\section{Helicon eigenmodes of a cylinder and the discrete densities of a cavity}

\subsection{Premises and conventions}

A plasma fills a closed metal cylinder of radius $R$ and length $L$. A static magnetic field $B_0\hat{\mathbf z}$ with $B_0>0$ lies along the axis. The derivation rests on five premises.
\begin{enumerate}
\item The electron density $n$ is uniform up to the wall, and the plasma at rest carries no current.
\item The ions are singly charged and do not move in the wave.
\item The electrons have no inertia, no pressure and no collisions.
\item The wave amplitude is small, so products of wave quantities are dropped, and the displacement current is dropped.
\item The side wall and both end plates are perfect conductors for the wave fields.
\end{enumerate}
SI units are used, and $e>0$ is the elementary charge. In cylindrical coordinates $(r,\theta,z)$ a travelling wave varies as $\exp[i(m\theta+kz-\omega t)]$ with $\omega>0$. A mode with $m=+1$ therefore rotates towards increasing $\theta$, counterclockwise for an observer towards whom $B_0\hat{\mathbf z}$ points. The wave fields are $\mathbf E$ and $\mathbf B$, the wave current density is $\mathbf j$, and $J_m$ denotes a Bessel function. A prime is a derivative with respect to the argument of a Bessel function, or with respect to $r$ for a field component.

\subsection{From the force balance to a curl equation}

Without inertia the force on an electron vanishes, $\mathbf E+\mathbf v\times B_0\hat{\mathbf z}=0$. Since the ions are at rest, $\mathbf j=-en\mathbf v$, and
\begin{equation}
\mathbf E=\frac{B_0}{en}\,\mathbf j\times\hat{\mathbf z}.
\label{ohm}
\end{equation}
Its components are
\begin{equation}
E_r=\frac{B_0}{en}j_\theta,\qquad E_\theta=-\frac{B_0}{en}j_r,\qquad E_z=0.
\label{ecomp}
\end{equation}
The laws of Faraday and Amp\`ere read
\begin{equation}
\nabla\times\mathbf E=i\omega\mathbf B,\qquad \nabla\times\mathbf B=\mu_0\mathbf j.
\label{maxwell}
\end{equation}
The divergence of the second law gives $\nabla\cdot\mathbf j=0$. For a constant vector $\hat{\mathbf z}$ the identity for the curl of a vector product becomes
\begin{equation}
\nabla\times(\mathbf j\times\hat{\mathbf z})
=\frac{\partial\mathbf j}{\partial z}-\hat{\mathbf z}\,\nabla\cdot\mathbf j
=ik\,\mathbf j .
\label{identity}
\end{equation}
Inserting (\ref{ohm}) and (\ref{identity}) in Faraday's law yields
\begin{equation}
\frac{B_0k}{en}\,\mathbf j=\omega\mathbf B .
\label{jb}
\end{equation}
For $k=0$ this would force $\mathbf B=0$, so $k\neq0$. The current is parallel to the wave magnetic field, and Amp\`ere's law turns into
\begin{equation}
\nabla\times\mathbf B=\beta\mathbf B,\qquad
\beta=\frac{\mu_0en\omega}{B_0k}.
\label{beltrami}
\end{equation}
The number $\beta$ has the sign of $k$. Solved for the density, its definition is
\begin{equation}
n=\frac{B_0k\beta}{e\mu_0\omega}.
\label{density}
\end{equation}
The geometry has to supply the product $k\beta$.

\subsection{Radial structure}

Take $k>0$, hence $\beta>0$. The curl of (\ref{beltrami}), together with $\nabla\cdot\mathbf B=0$, gives $\nabla^2\mathbf B=-\beta^2\mathbf B$. Its axial component is
\begin{equation}
B_z''+\frac1rB_z'+\left(T^2-\frac{m^2}{r^2}\right)B_z=0,\qquad T^2=\beta^2-k^2 .
\label{bessel}
\end{equation}
For $T^2>0$ the solution that is finite on the axis is $B_z=AJ_m(Tr)$, with the factor $\exp[i(m\theta+kz-\omega t)]$ understood.

The radial and azimuthal components of (\ref{beltrami}) are
\begin{equation}
\frac{im}{r}B_z-ikB_\theta=\beta B_r,\qquad
ikB_r-B_z'=\beta B_\theta .
\label{two}
\end{equation}
Substituting $B_\theta$ from the second into the first leaves
\begin{equation}
\frac{\beta^2-k^2}{\beta}\,B_r=i\left(\frac mrB_z+\frac k\beta B_z'\right).
\end{equation}
Multiplication by $\beta/T^2$ gives $B_r$, and the second equation of (\ref{two}) then gives $B_\theta$:
\begin{equation}
B_r=\frac{i}{T^2}\left(\frac{m\beta}{r}B_z+kB_z'\right),\qquad
B_\theta=-\frac1{T^2}\left(\frac{mk}{r}B_z+\beta B_z'\right).
\label{transverse}
\end{equation}
The axial component of (\ref{beltrami}) remains to be checked. With (\ref{transverse}) the terms in $mkB_z'$ cancel, and
\begin{equation}
\frac1r(rB_\theta)'-\frac{im}{r}B_r
=-\frac{\beta}{T^2}\left(B_z''+\frac1rB_z'-\frac{m^2}{r^2}B_z\right)=\beta B_z,
\end{equation}
where the last step is (\ref{bessel}). The three components thus solve the full curl equation.

\subsection{The condition at the side wall}

At a perfectly conducting side wall $E_\theta=E_z=0$. By (\ref{ecomp}) $E_z$ vanishes everywhere, and $E_\theta(R)=0$ is the same as $j_r(R)=0$. Because $\mathbf j=\beta\mathbf B/\mu_0$, this means $B_r(R)=0$. Equation (\ref{transverse}) then gives the eigenvalue condition
\begin{equation}
m\beta J_m(TR)+kTR\,J_m'(TR)=0,\qquad \beta^2=T^2+k^2 .
\label{eigen}
\end{equation}

For $m=0$ and $m=+1$ no mode is lost by taking $T^2>0$. If $T^2=-\tau^2<0$, then $B_z$ is proportional to the modified Bessel function $I_m(\tau r)$. Both $I_m$ and its derivative are positive for $r>0$, so $m\beta B_z/r+kB_z'$ cannot vanish at $R$. If $T=0$, then $\beta=k$, and eliminating $B_r$ and $B_\theta$ from (\ref{two}) leaves $B_z'=-mB_z/r$. For $m=+1$ finiteness on the axis requires $B_z=0$. Then $B_\theta=iB_r$, and $\nabla\cdot\mathbf B=0$ makes $B_r$ constant, so the wall condition removes the field. For $m=0$ the component $B_z$ is constant and $\nabla\cdot\mathbf B=0$ gives $B_r=-ikB_zr/2$, which vanishes at $R$ if $B_z=0$. The remaining component $B_\theta$ is then zero by (\ref{two}).

\subsection{The lowest roots for $m=0$ and $m=+1$}

Write $x=TR$ and $\kappa=kR$. Let $\chi_0=$ 2.405 and $\chi_1=$ 3.832 be the first positive zeros of $J_0$ and $J_1$.

For $m=0$ the first term of (\ref{eigen}) is absent. Since $J_0'=-J_1$ and $k\neq0$, the lowest root is
\begin{equation}
TR=\chi_1\qquad(m=0)
\end{equation}
for every $k$.

For $m=+1$ the condition is
\begin{equation}
\sqrt{x^2+\kappa^2}\,J_1(x)+\kappa xJ_1'(x)=0 .
\label{mone}
\end{equation}
At a zero of $J_1$ its derivative does not vanish, so such a point is no root for $\kappa>0$. Division by $\kappa J_1$ is therefore allowed and gives
\begin{equation}
\sqrt{1+\frac{x^2}{\kappa^2}}=g(x),\qquad
g(x)=-\frac{xJ_1'(x)}{J_1(x)}=1-\frac{xJ_0(x)}{J_1(x)} .
\label{g}
\end{equation}
The second form of $g$ follows from $xJ_1'=xJ_0-J_1$. The left side exceeds 1, so a root requires $g>1$. For $0<x<\chi_0$ both $J_0$ and $J_1$ are positive, hence $g<1$. At $x=\chi_0$ one has $g=1$. No root lies in $0<x\le\chi_0$.

For $\chi_0<x<\chi_1$ one has $J_0<0$ and $J_1>0$, hence $g>1$. Bessel's equation, $x(xJ_1')'=-(x^2-1)J_1$, gives the derivative
\begin{equation}
xg'=x^2-1+g^2 .
\label{riccati}
\end{equation}
Squaring (\ref{g}), which is reversible since $g>0$, brings it to
\begin{equation}
\frac1{\kappa^2}=h(x),\qquad h(x)=\frac{g^2-1}{x^2}.
\label{h}
\end{equation}
With (\ref{riccati}),
\begin{equation}
xh'=\frac2{x^2}\left[gx^2+(g-1)(g^2-1)\right]>0 .
\end{equation}
At $x=\chi_0$ the function $h$ is zero. At $x\to\chi_1$ the denominator of $g$ tends to zero from above while $-xJ_1'$ stays positive, so $g$ and $h$ tend to infinity. Thus $h$ takes each positive value once between $\chi_0$ and $\chi_1$. For each $k>0$ there is one root in this interval, it is the lowest root, and it falls as $k$ rises:
\begin{equation}
\chi_0<TR<\chi_1,\qquad
TR\to\chi_1\ (k\ll T),\qquad TR\to\chi_0\ (k\gg T)\qquad(m=+1).
\label{range}
\end{equation}

The approach to the upper end follows from a linear expansion. Near $\chi_1$ one has $J_1(x)\simeq(x-\chi_1)J_1'(\chi_1)$. To first order in $\kappa$, (\ref{mone}) becomes $\chi_1J_1'(\chi_1)(x-\chi_1+\kappa)=0$, so
\begin{equation}
TR\simeq\chi_1-kR\qquad(kR\to0,\ m=+1).
\label{firstorder}
\end{equation}

\subsection{The end plates}

Reversing $k$ at fixed $n$ and $\omega$ reverses $\beta$, by (\ref{beltrami}). The product $k\beta$ and the number $T$ stay the same, and (\ref{eigen}) merely changes sign. The backward wave therefore has the same $m$ and the same $T$ as the forward wave.

The transverse current of the forward wave is, by (\ref{transverse}),
\begin{equation}
j_r=\frac{i\beta}{\mu_0T^2}\left(\frac{m\beta}{r}B_z+kB_z'\right),\qquad
j_\theta=-\frac{\beta}{\mu_0T^2}\left(\frac{mk}{r}B_z+\beta B_z'\right).
\label{jtrans}
\end{equation}
Both expressions are unchanged when $k$ and $\beta$ change sign together. If $A_+$ and $A_-$ are the amplitudes of $B_z$ in the two waves, (\ref{ecomp}) gives the transverse electric field
\begin{equation}
\mathbf E_\perp=\mathbf F(r)\left(A_+e^{ikz}+A_-e^{-ikz}\right)e^{i(m\theta-\omega t)}
\end{equation}
with one common profile $\mathbf F$. This profile is not identically zero, because otherwise Faraday's law would make $B_z$ vanish.

The plates at $z=0$ and $z=L$ require $\mathbf E_\perp=0$. The first gives $A_-=-A_+$, so $\mathbf E_\perp$ and $B_z$ are proportional to $\sin kz$. The second gives $\sin kL=0$, hence
\begin{equation}
k_p=\frac{p\pi}{L},\qquad p=1,2,3,\dots
\label{kp}
\end{equation}

\subsection{Discrete densities and jumps}

For given $m$ and the lowest radial root $T_p$ belonging to $k_p$, (\ref{density}) and (\ref{kp}) give
\begin{equation}
n_p=\frac{B_0}{e\mu_0\omega}\,\frac{p\pi}{L}\sqrt{T_p^2+\left(\frac{p\pi}{L}\right)^2}.
\label{np}
\end{equation}
At fixed $B_0$ and $\omega$ these eigenmodes exist at a discrete set of densities. At fixed $p$ and $\omega$ the density is proportional to $B_0$, since $T_p$ does not depend on $B_0$.

The densities rise with $p$. For $m=0$ this is evident, because $T_p=\chi_1/R$ is constant. For $m=+1$ the root $T_p$ falls with $p$, and a proof is needed. From (\ref{g}), $\beta/k=g$, and from (\ref{h}), $\kappa^2=x^2/(g^2-1)$. Therefore
\begin{equation}
k\beta R^2=g\kappa^2=s(x),\qquad s(x)=\frac{gx^2}{g^2-1}.
\label{s}
\end{equation}
Logarithmic differentiation with (\ref{riccati}) gives
\begin{equation}
\frac{xs'}{s}=2-\frac{x^2+g^2-1}{g^2-1}\,\frac{g^2+1}{g}<0 ,
\label{sprime}
\end{equation}
because for $g>1$ the first fraction exceeds 1 and the second exceeds 2. Hence $k\beta$ falls as $x$ rises. Since $x$ falls as $k$ rises, $k\beta$ rises with $k$, and $n_{p+1}>n_p$.

Suppose that a discharge is sustained on these eigenmodes alone, with $m$, $B_0$ and $\omega$ fixed. A change from $p$ to $p+1$ then requires the finite density jump
\begin{equation}
\Delta n_p=n_{p+1}-n_p>0 .
\label{jump}
\end{equation}
The two limits of (\ref{range}) give the form of the ladder for $m=+1$:
\begin{equation}
n_p\to\frac{B_0\chi_1}{e\mu_0\omega R}\,\frac{p\pi}{L}\quad(k_pR\to0),\qquad
n_p\to\frac{B_0}{e\mu_0\omega}\left(\frac{p\pi}{L}\right)^2\quad(k_pR\to\infty).
\end{equation}
The densities are equally spaced in the first limit and grow as $p^2$ in the second.

How does the density pass from one limit to the other as the axial wavenumber rises? The plot shows $k\beta R^2=e\mu_0\omega R^2n/B_0$ for the lowest radial root with $m=+1$, together with both limits; the cavity selects the points $k_pR=p\pi R/L$ on the full curve. This curve first drops slightly below the linear limit, then crosses it and approaches the quadratic limit from above.

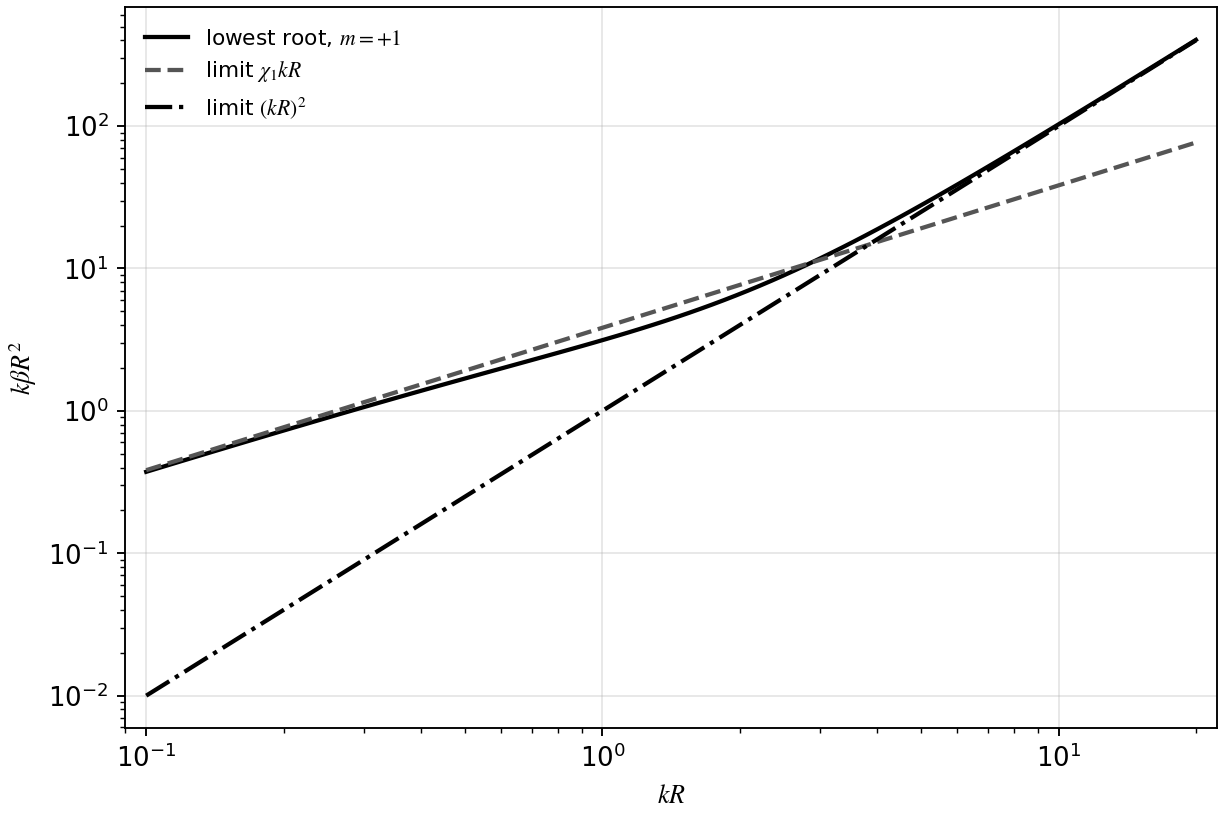

\subsection{The size of the neglected inertia}

The solution itself shows what the premises on inertia demand. Restore the electron mass $m_e$ and let the ions have mass $M$. Define
\begin{equation}
\delta=\frac{\omega m_e}{eB_0},\qquad \epsilon=\frac{eB_0}{\omega M}.
\end{equation}
Both are treated as small, and their products are dropped. The electron equation $-i\omega m_e\mathbf v=-e(\mathbf E+\mathbf v\times B_0\hat{\mathbf z})$ adds the term $-i\delta\,\mathbf j$ to $\mathbf j\times\hat{\mathbf z}$ in (\ref{ohm}). The ions obey $-i\omega M\mathbf v_i=e\mathbf E$ to leading order, and with (\ref{ohm}) they carry the current $\mathbf j_i=i\epsilon\,\mathbf j\times\hat{\mathbf z}$. The electron current is $\mathbf j-\mathbf j_i$, and $(\mathbf j\times\hat{\mathbf z})\times\hat{\mathbf z}=-\mathbf j_\perp$, so
\begin{equation}
\mathbf E=\frac{B_0}{en}\left(\mathbf j\times\hat{\mathbf z}-i\delta\,\mathbf j+i\epsilon\,\mathbf j_\perp\right).
\end{equation}
For the unperturbed fields $(\nabla\times\mathbf j)_z=\beta j_z$. The axial part $j_z\hat{\mathbf z}$ does not contribute to this component, so $(\nabla\times\mathbf j_\perp)_z=\beta j_z$ as well. The axial component of $\nabla\times\mathbf E$ is then
\begin{equation}
(\nabla\times\mathbf E)_z=\frac{iB_0}{en}\left(k-\delta\beta+\epsilon\beta\right)j_z .
\label{correction}
\end{equation}
Relative to the retained term, the neglected ones have the sizes $\delta\beta/k$ and $\epsilon\beta/k$. Both must be small. Their product is $(m_e/M)(\beta/k)^2$, in which $B_0$ and $\omega$ cancel. The larger of the two is therefore at least $(\beta/k)\sqrt{m_e/M}$, whatever field is chosen.

\subsection{Numerical illustration: a hydrogen discharge}

Consider a discharge in H$_2$ with $R=$ 5 cm, $L=$ 50 cm and a frequency $\omega/2\pi=$ 13.56 MHz, on the mode $m=+1$ with the lowest radial root. The magnetic field is an assumed parameter, $B_0=$ 0.02 T. The ions are assumed to be H$^+$. At equal $B_0$ and $\omega$ the heavier ions H$_2^+$ and H$_3^+$ give a smaller $\epsilon$.

For $p=1$ the ratio $\beta/k$ is 11.2, and the larger neglected term is at least 0.26 of the retained one at any field. The illustration therefore uses the higher modes $p=7$, 8 and 9, for which $\beta/k$ is smaller. Solving (\ref{mone}) with $k_p=p\pi/L$ and inserting the root in (\ref{np}) gives the following values. The density unit is $1\,\mu\mathrm m^{-3}=10^{18}\,\mathrm m^{-3}$.

\begin{center}
\begin{tabular}{ccccc}
$p$ & $k_pR$ & $T_pR$ & $\beta/k_p$ & $n_p$ ($\mu\mathrm m^{-3}$)\\
\hline
7 & 2.20 & 2.60 & 1.55 & 3.50\\
8 & 2.51 & 2.57 & 1.43 & 4.21\\
9 & 2.83 & 2.54 & 1.34 & 5.01
\end{tabular}
\end{center}

For $p=8$ the neglected terms are $\delta\beta/k=$ 0.035 and $\epsilon\beta/k=$ 0.032. For all three modes both terms stay below $1/20$. The density jump from $p=7$ to $p=8$ is 0.713 $\mu\mathrm m^{-3}$, and the jump from $p=8$ to $p=9$ is 0.799 $\mu\mathrm m^{-3}$. In this model the second jump is the larger one.